# Weights in simulated tempering and expanded ensembles

## Conventions and claims

**What is held fixed.** A classical system has configurations $x$ in a fixed domain and a potential energy $U(x)$ that does not depend on temperature. A ladder of $K$ rungs carries the inverse temperatures $\beta_m=1/(k_BT_m)$, ordered as $\beta_1<\dots<\beta_K$, so that rung 1 is the hottest. Define

$$Z(\beta)=\int e^{-\beta U(x)}\,dx,\qquad f(\beta)=-\ln Z(\beta),\qquad E(\beta)=\langle U\rangle_\beta .$$

The measure $dx$ includes sums over any discrete variables and is made dimensionless by a constant independent of temperature. Angle brackets are canonical averages, and a subscript $m$ means the value at $\beta_m$. Every $Z_m$ is taken to be finite, and $F_m=f_m/\beta_m$ is the configurational free energy. For two neighbouring rungs write

$$\delta=\beta_{m+1}-\beta_m>0,\qquad \Delta f=f_{m+1}-f_m,\qquad \bar E=\tfrac12(E_m+E_{m+1}).$$

**What is to be shown.** Simulated tempering makes the label $m$ a random variable and gives each rung a constant weight $g_m$, with $\Delta g=g_{m+1}-g_m$. The sign convention is that raising $g_m$ favours rung $m$:

$$P(x,m)=\frac{1}{\Xi}\exp[-\beta_mU(x)+g_m],\tag{1}$$

where $\Xi$ is the normalisation. The occupation $p_m$, the probability of finding the system on rung $m$, then satisfies

$$p_m=\frac{Z_me^{g_m}}{\sum_n Z_ne^{g_n}},\tag{2}$$

$$p_m=\frac1K\ \text{for all } m\quad\Longleftrightarrow\quad g_m=\beta_mF_m+C,\tag{3}$$

$$\beta_nF_n-\beta_mF_m=g_n-g_m-\ln\frac{p_n}{p_m},\tag{4}$$

with $C$ independent of $m$. The weights in (3) will be called flat weights. Their increments are

$$g_{m+1}-g_m=\Delta f=\delta\,\frac{E_m+E_{m+1}}{2}-R_m,\qquad R_m=O(\delta^3).\tag{5}$$

Equation (5) defines the remainder $R_m$; its order is what needs proof. Weights built from $\Delta g=\delta\bar E$ will be called trapezoid weights.

## First derivation: integrate out the configuration

**Where the partition function enters.** The factor $e^{g_m}$ does not depend on $x$, so

$$p_m=\int P(x,m)\,dx=\frac{Z_me^{g_m}}{\Xi}.$$

Summing over $m$ gives $\Xi=\sum_nZ_ne^{g_n}$, which proves (2). Dividing (1) by $p_m$ gives $P(x\mid m)=e^{-\beta_mU}/Z_m$. The weights have cancelled, so the distribution within each rung is canonical for any choice of them.

**Both directions of the equivalence.** Since $Z_m=e^{-f_m}$, the logarithm of (2) is

$$\ln p_m=g_m-f_m-\ln\Xi .$$

If all $p_m$ equal $1/K$, then $g_m-f_m=\ln(\Xi/K)$ is the same on every rung. Conversely, if $g_m-f_m=C$, then $\Xi=Ke^C$ and $p_m=1/K$. This proves (3). The constant stays free because it cancels in (1).

**Flatness is not a premise of (4).** Subtracting the expression for $\ln p_m$ from that for $\ln p_n$ removes $\Xi$ and gives (4), for arbitrary finite weights and any two rungs. The same expression shows that the new weights $g_m-\ln p_m$ equal $f_m+\ln\Xi$. One correction with the true occupations therefore makes the ladder flat.

**Why a mean energy can stand in for a free energy.** Suppose that $Z$ is finite on an open interval containing $[\beta_1,\beta_K]$. As a Laplace transform it is then analytic there and may be differentiated under the integral sign. This gives $f'=E$ and

$$\frac{d}{d\beta}\langle U^k\rangle=-\langle U^{k+1}\rangle+\langle U^k\rangle E .$$

Introduce the cumulants $\kappa_2=\langle(U-E)^2\rangle$ and $\kappa_3=\langle(U-E)^3\rangle$. The case $k=1$ reads $E'=-\kappa_2$. Using $k=2$ in the derivative of $\kappa_2=\langle U^2\rangle-E^2$ gives $\kappa_2'=-\langle U^3\rangle+3E\langle U^2\rangle-2E^3=-\kappa_3$. Hence

$$\Delta f=\int_{\beta_m}^{\beta_{m+1}}E\,d\beta,\qquad E'=-\kappa_2,\qquad E''=\kappa_3 .\tag{6}$$

**The remainder written out.** Let $\varphi(\beta)=\tfrac12(\beta-\beta_m)(\beta_{m+1}-\beta)$. It vanishes at both ends of the interval, has slopes $+\delta/2$ and $-\delta/2$ there, and obeys $\varphi''=-1$. Two integrations by parts give

$$\int_{\beta_m}^{\beta_{m+1}}\varphi E''\,d\beta=\Big[\varphi E'-\varphi'E\Big]_{\beta_m}^{\beta_{m+1}}-\int_{\beta_m}^{\beta_{m+1}}E\,d\beta=\delta\bar E-\Delta f .$$

The right side is $R_m$. Because $\varphi\ge0$ and its integral is $\delta^3/12$, the mean value theorem for integrals yields

$$R_m=\int_{\beta_m}^{\beta_{m+1}}\varphi\,\kappa_3\,d\beta=\frac{\delta^3}{12}\,\kappa_3(\xi)\tag{7}$$

for some $\xi$ between the two rungs. The function $\kappa_3$ is continuous on $[\beta_1,\beta_K]$ and so bounded, which proves (5). By (4), trapezoid weights leave the imbalance $\ln(p_{m+1}/p_m)=R_m$. A positive third cumulant tilts the occupation towards the cold end.

**Where the variance went.** Taylor expansion about $\beta_m$ gives $\Delta f=\delta E_m-\tfrac12\delta^2\kappa_2(\beta_m)+O(\delta^3)$, whereas (5) shows no variance. It is contained in the second mean, since $E_{m+1}=E_m-\delta\kappa_2(\beta_m)+O(\delta^2)$. The one-sided weights $\Delta g=\delta E_m$ omit this term. Equations (4) and (6), with one integration by parts, give for them

$$\ln\frac{p_{m+1}}{p_m}=\delta E_m-\Delta f=\int_{\beta_m}^{\beta_{m+1}}(\beta_{m+1}-\beta)\,\kappa_2\,d\beta\ \ge0 .\tag{8}$$

These errors are of second order and share one sign, so they add up along the ladder.

## Second derivation: balance the traffic between rungs

**Start from a process.** This route uses neither the joint density (1) nor a derivative with respect to $\beta$. It starts from a cycle of two moves. First, a configuration is drawn from the canonical distribution of the current rung, independently of the past. Second, the label $m+1$ or $m-1$ is proposed, each with probability $1/2$, at unchanged configuration. A proposal beyond either end of the ladder is rejected.

For the pair $(m,m+1)$ put $y=\delta U-\Delta g$. The forward move $m\to m+1$ is accepted with probability $a(y)$ and the backward move with probability $a(-y)$, where

$$0<a(y)\le1,\qquad a(y)=e^{-y}a(-y).\tag{9}$$

The Metropolis rule $\min(1,e^{-y})$ and the logistic rule $1/(1+e^y)$ both satisfy (9).

**Two energy histograms differ by an exponential.** With the density of states $\Omega(U)$, the normalised energy distribution on rung $m$ is $\rho_m(U)=\Omega(U)\,e^{f_m-\beta_mU}$. For discrete energies the integrals below are sums. The same $\Omega$ appears on every rung, so

$$\rho_{m+1}(U)=e^{-s}\rho_m(U),\qquad s=\delta U-\Delta f .\tag{10}$$

**The ratio of the mean acceptances.** Define $A_m^+=\langle a(y)\rangle_m$ and $A_m^-=\langle a(-y)\rangle_{m+1}$. Apply (9), then (10), and note that $s-y=\Delta g-\Delta f$ does not depend on $U$:

$$A_m^+=\int\rho_m\,e^{-y}a(-y)\,dU=\int\rho_{m+1}\,e^{s-y}a(-y)\,dU=e^{\Delta g-\Delta f}A_m^- .\tag{11}$$

The ratio $A_m^+/A_m^-$ is thus the same for all rules that obey (9).

**Why the net current vanishes.** The configuration is drawn afresh in every cycle, so the labels form a Markov chain of their own, with transition probabilities $A_m^+/2$ and $A_m^-/2$ across each link. The net current across a link is

$$J_m=\tfrac12\left(p_mA_m^+-p_{m+1}A_m^-\right),\qquad J_0=J_K=0 .$$

In one cycle $p_m$ changes by $J_{m-1}-J_m$. In a stationary state all currents are therefore equal, and the closed ends make them zero. With (11),

$$\frac{p_{m+1}}{p_m}=\frac{A_m^+}{A_m^-}=e^{\Delta g-\Delta f}.\tag{12}$$

All the acceptances are positive, so the finite chain is irreducible. Rejection at the ends makes it aperiodic. By the ergodic theorem for such chains, the stationary state is unique and the fraction of cycles spent on rung $m$ converges to $p_m$.

**From one link to the whole ladder.** Multiplying (12) over the links between $m$ and $n$ cancels the intermediate terms and leaves

$$\frac{p_n}{p_m}=\exp[(g_n-f_n)-(g_m-f_m)] .$$

The logarithm is (4), and normalisation gives (2). All these ratios equal 1 if and only if $g_m-f_m$ is independent of $m$, which is (3). By (12), a flat ladder is equally characterised by equal forward and backward mean acceptances on every link.

**A convenient rule.** The flat weights do not depend on the choice of $a$, so we may find them with the logistic rule, written as $a(y)=\tfrac12[1-\tanh(y/2)]$. Let $\langle\cdot\rangle_{\rm mix}$ be the average over the pooled histogram $(\rho_m+\rho_{m+1})/2$. Then $A_m^+-A_m^-=-\langle\tanh(y/2)\rangle_{\rm mix}$. For flat weights the left side vanishes and $y=s$, so

$$\left\langle\tanh\frac s2\right\rangle_{\rm mix}=0 .\tag{13}$$

**The trapezoid as a linearised balance.** The pooled mean energy is $\bar E$, and hence $\langle s\rangle_{\rm mix}=\delta\bar E-\Delta f=R_m$. Replacing the hyperbolic tangent in (13) by its argument would give $\Delta f=\delta\bar E$. To keep what this replacement drops, subtract twice (13) from $\langle s\rangle_{\rm mix}$:

$$R_m=\left\langle s-2\tanh\frac s2\right\rangle_{\rm mix}.\tag{14}$$

Now $s-2\tanh(s/2)=\int_0^s\tanh^2(t/2)\,dt$, and $\tanh^2(t/2)\le t^2/4$. The averaged quantity is therefore at most $|s|^3/12$ in magnitude. With $U_*=\Delta f/\delta$, so that $s=\delta(U-U_*)$,

$$|R_m|\le\frac{\delta^3}{12}\left\langle|U-U_*|^3\right\rangle_{\rm mix}.\tag{15}$$

**No inverse power of the spacing hides in the bound.** The definition of $U_*$ contains $1/\delta$, so its size must be controlled. Normalisation of the two distributions in (10) gives $\langle e^{-s}\rangle_m=1$ and $\langle e^{s}\rangle_{m+1}=1$. Jensen's inequality then gives $\langle s\rangle_m\ge0$ and $\langle s\rangle_{m+1}\le0$, that is,

$$E_{m+1}\le U_*\le E_m .$$

Suppose that $\langle|U|^3\rangle_\beta$ is bounded on $[\beta_1,\beta_K]$. Then $E$ and $U_*$ are bounded too, and so is the average in (15), because $|U-U_*|^3\le4(|U|^3+|U_*|^3)$. Thus $R_m=O(\delta^3)$, which completes the second proof of (5).

## What each route assumes

**Shared premises.** Both routes use classical canonical statistics, one potential and one domain for all rungs, finite $Z_m$, and weights that stay constant during sampling.

**The first route assumes a distribution.** It takes (1) as given, and (2) to (4) follow without reference to any dynamics. Reading $p_m$ as a long-run fraction of visits adds the premise of an ergodic sampler with stationary density (1). For (5) the route needs $Z$ finite on an open interval around the ladder. It returns the remainder with its sign, expressed through $\kappa_3$ at temperatures between the rungs.

**The second route assumes a process.** It needs symmetric proposals between neighbours, an acceptance rule obeying (9), and a fresh canonical configuration in each cycle. From these it derives the stationary occupations and the convergence to them. The identity (14) and the bound (15) involve the energy distributions at the two rungs and none in between. The bound carries no sign, and the order in (5) needs bounded third absolute moments.

**How the premises connect.** Equation (1) gives $P(x,m+1)/P(x,m)=e^{-y}$. With (9) this becomes $P(x,m)\,a(y)=P(x,m+1)\,a(-y)$, so the label move is in detailed balance with (1). Any configuration move that preserves the canonical distribution of the current rung also preserves (1). If the combined chain is ergodic, the first route therefore extends (2) to (4) to correlated configurations.

**Which free energy is meant.** The exponent in (1) contains no kinetic energy. Integrating over $d$ Cartesian momenta would multiply $Z$ by a constant times $\beta^{-d/2}$ and add $(d/2)\ln\beta$ to $f$, up to a constant. Weights taken from that total free energy and inserted in (1) give $p_m\propto\beta_m^{d/2}$ by (2). The flat weights are the configurational ones.

**What the zeros do.** Shifting $U$ by a constant $c$ adds $\beta_mc$ to $f_m$. Both $\Delta f$ and $\delta\bar E$ gain $\delta c$, so $R_m$ is unchanged. Rescaling the measure adds one constant to all $f_m$, which alters $F_n-F_m$ but leaves (4) intact. The occupations thus determine differences of $\beta F$ and leave differences of $F$ open.

**The label need not be a temperature.** For an expanded ensemble, replace $\beta_mU(x)$ by dimensionless potentials $u_m(x)$, all finite on the same domain, with $f_m=-\ln\int e^{-u_m}dx$ finite. Put $v=u_{m+1}-u_m$. The integration over $x$ in the first route is unchanged. In the second, $v$ replaces $\delta U$, and its distributions on the two rungs obey (10) with $s=v-\Delta f$. Both routes give (2) to (4) with $f_m$ in place of $\beta_mF_m$, and the steps leading to (15) give

$$\Delta f=\tfrac12\left(\langle v\rangle_m+\langle v\rangle_{m+1}\right)-R_m,\qquad |R_m|\le\tfrac1{12}\left\langle|v-\Delta f|^3\right\rangle_{\rm mix},$$

provided that these moments are finite.

## Both routes on a model gate oxide

**The model.** Represent a gate oxide by an assumed $N$ = 96 atoms, each bound harmonically in three directions, so that $d=3N$. Add an assumed $M$ = 8 independent defect sites. Each site has one ground state and an assumed $w$ = 10 excited states at an assumed energy $\varepsilon$ = 0.4 eV. The force constants are independent of the site states, and the minimum of $U$ is zero. All numbers below belong to this model.

Each Gaussian integral contributes a factor proportional to $\beta^{-1/2}$, and each site contributes $1+we^{-\beta\varepsilon}$. With the excited fraction $\theta=we^{-\beta\varepsilon}/(1+we^{-\beta\varepsilon})$, differentiation gives

$$f=\frac d2\ln\beta-M\ln\left(1+we^{-\beta\varepsilon}\right)+\text{const},\qquad E=\frac{d}{2\beta}+M\varepsilon\theta,$$

$$\kappa_2=\frac{d}{2\beta^2}+M\varepsilon^2\theta(1-\theta),\qquad \kappa_3=\frac{d}{\beta^3}+M\varepsilon^3\theta(1-\theta)(1-2\theta).$$

**The ladder.** Take five rungs in geometric progression from 1500 K down to 1100 K, and set $g_1=0$. The occupations follow from (2).

| $m$ | $T_m$ (K) | $E_m$ (eV) | $f_m-f_1$ | $g_m$, trapezoid | $p_m$, trapezoid | $p_m$, one-sided |
|---|---|---|---|---|---|---|
| 1 | 1500 | 19.61 | 0 | 0 | 0.1951 | 0.0585 |
| 2 | 1388 | 18.06 | 11.736 | 11.748 | 0.1974 | 0.0961 |
| 3 | 1285 | 16.62 | 23.411 | 23.435 | 0.1999 | 0.1581 |
| 4 | 1189 | 15.29 | 35.018 | 35.055 | 0.2025 | 0.2601 |
| 5 | 1100 | 14.06 | 46.554 | 46.604 | 0.2051 | 0.4271 |

The ratio $p_5/p_1$ is 6.1 × 10⁻²¹ with all weights equal, 7.30 with one-sided weights and 1.05 with trapezoid weights. The excited fraction is largest on the hottest rung, where it is 0.312. It thus stays below $1/2$, so $\kappa_3>0$, and (7) accounts for the rise of the trapezoid occupations towards the cold end.

**One remainder, two computations.** For the first link, the integral over temperature in (7) gives $R_1$ = 0.01210. The average over the pooled energy histogram in (14) gives 0.01210. With trapezoid weights and the logistic rule, the mean acceptances are $A_1^+$ = 0.4032 and $A_1^-$ = 0.3984, and the logarithm of their ratio is again $R_1$, as (11) requires. The stationary occupations of the five-rung chain built from such acceptances, inserted in (4), return $f_5-f_1$ = 46.554.

**What happens as the system grows.** Drop the defect sites and put $\lambda=\ln(\beta_{m+1}/\beta_m)$. Then

$$\Delta f=\frac d2\lambda,\qquad \delta\bar E=\frac d2\sinh\lambda,\qquad \delta E_m=\frac d2\left(e^\lambda-1\right).$$

Let $d$ and $K$ grow at fixed range $\Lambda=(K-1)\lambda$ and fixed $\sigma^2=d\lambda^2/2$, which is the limit of the variance $\delta^2\kappa_2$ of $y$. Summing over the links gives, for trapezoid weights,

$$\ln\frac{p_K}{p_1}=\sigma^2\Lambda\,\frac{\sinh\lambda-\lambda}{\lambda^3}\ \longrightarrow\ \frac{\sigma^2\Lambda}{6}.$$

For one-sided weights the numerator is $e^\lambda-1-\lambda$, and the logarithm behaves as $\sigma^2\Lambda/(2\lambda)$. In this limit the end-to-end logarithmic imbalance grows as $\sqrt d$ with one-sided weights and stays finite with trapezoid weights.

Summing over the links gives the two imbalances plotted against $d$, with $K$ treated as continuous and with $\Lambda$ = 0.310 and $\sigma^2$ = 0.866 held at their values for the five-rung ladder without defect sites, marked at $d$ = 288. The one-sided curve approaches the asymptote $\sigma^2\Lambda/(2\lambda)$, of slope $1/2$ on these logarithmic axes, even though rungs are added as the system grows. The trapezoid curve stays close to its limit $\sigma^2\Lambda/6$ = 0.0448 over the whole range.

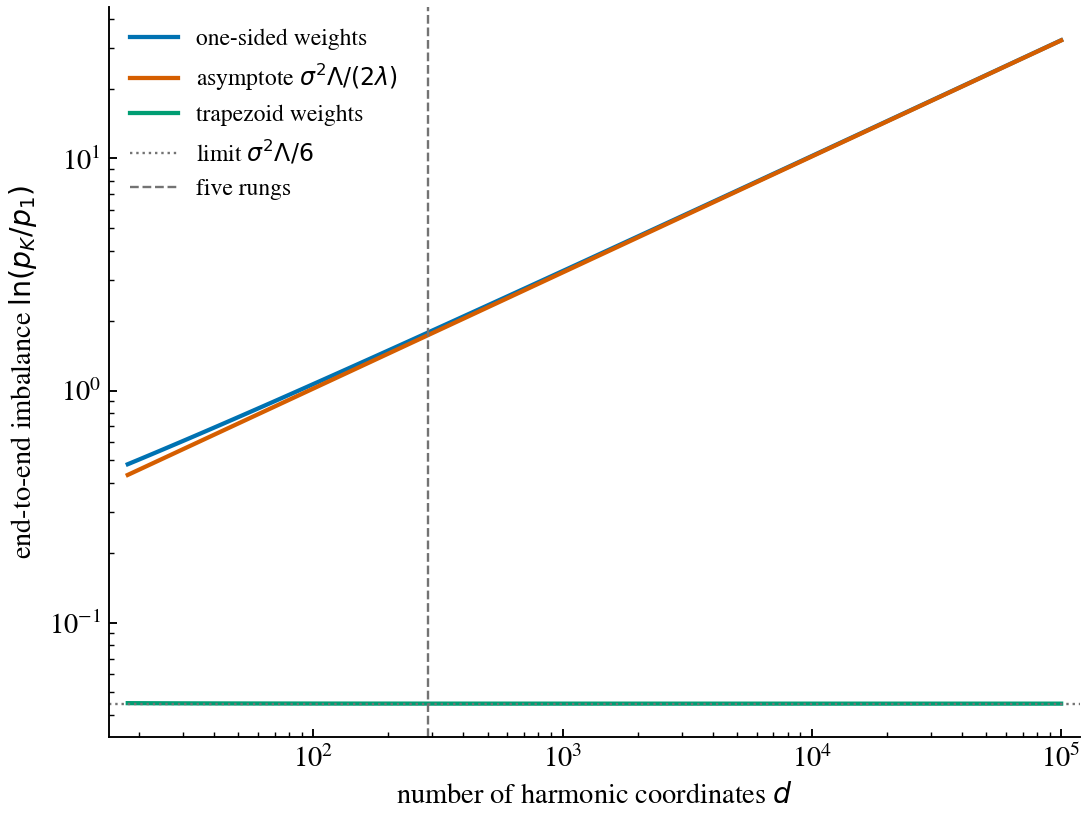

